# A small field and a row that leans

Fresh levels for a single row of ferroelectric cells, each polarized up or down. It is a model: a wall between unlike neighbours costs $w=50$ meV, the temperature is 300 K ($kT=25.85$ meV), and the levels come from an exact transfer matrix. For a long row, the solid black curve is the free energy per cell.

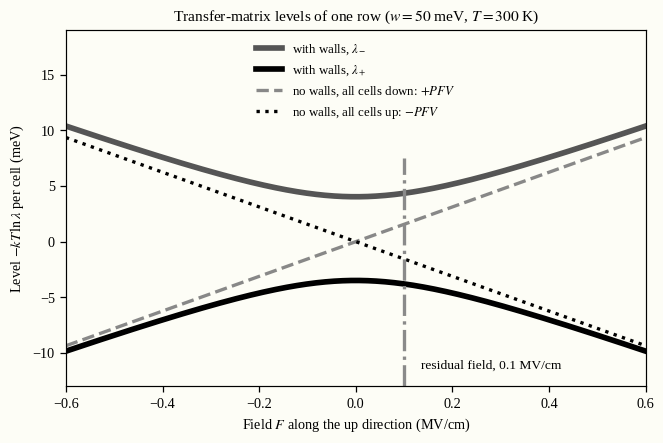

At the residual-field line, the black curve has hardly dropped from its top at $F=0$: about 0.3 meV, roughly a hundredth of $kT$. But it is already clearly tilted, and the tilt matters. The slope of this curve measures the net polarization. The dotted line shows the slope for a row with every cell up.

So I compare drops. From $F=0$ to 0.2 MV/cm, centred on the residual field, I read the fall of the solid black curve and divide it by the fall of the dotted line. I get roughly 0.35. About two cells in three point up.

Can one cell do that alone? Its field energy is $PFV=1.56$ meV (polarization × field × cell volume), so $PFV/kT=0.060$. A lone cell would have a net polarization of only 0.06 of the maximum. The row manages about six times that.

**Idea:** neighbours lean together, so each cell also feels the push on the cells around it.

**Quick sum:** without a field, a bond carries a wall with probability $p=1/(1+e^{w/kT})=0.126$. Each bond therefore multiplies the average agreement between two cells by $1-2p=0.747$. Counting the cell itself and its neighbours on both sides,

$$1+2\,(0.747+0.747^2+\dots)=1+2\times\frac{0.747}{0.253}=6.9 .$$

The prediction is $6.9\times0.060=0.41$. That is close to my reading, and it should be a little high, because the sum assumes that the response stays proportional to the field. The black curve is already straightening towards the dotted one, so the response is beginning to saturate.

The scales at 0.1 MV/cm:

- **Energy:** the shift is negligible beside $kT$.
- **Walls:** a small change. The full calculation with the field gives $p=0.115$ instead of 0.126.
- **Net polarization:** a large change, from zero to more than a third of the maximum.

Now the right-hand edge. There the solid black curve runs almost parallel to the dotted line, so nearly all cells are up. The vertical gap between the two is the free energy gained by allowing walls, and it has shrunk to about a seventh of its value at $F=0$. Near zero field, walls set the level; by 0.6 MV/cm they are a small correction to the field energy.

For a film I can't carry these numbers over: neighbouring rows would couple too. For the single row, the lesson is that a field far too weak to align one cell can still tilt the whole row.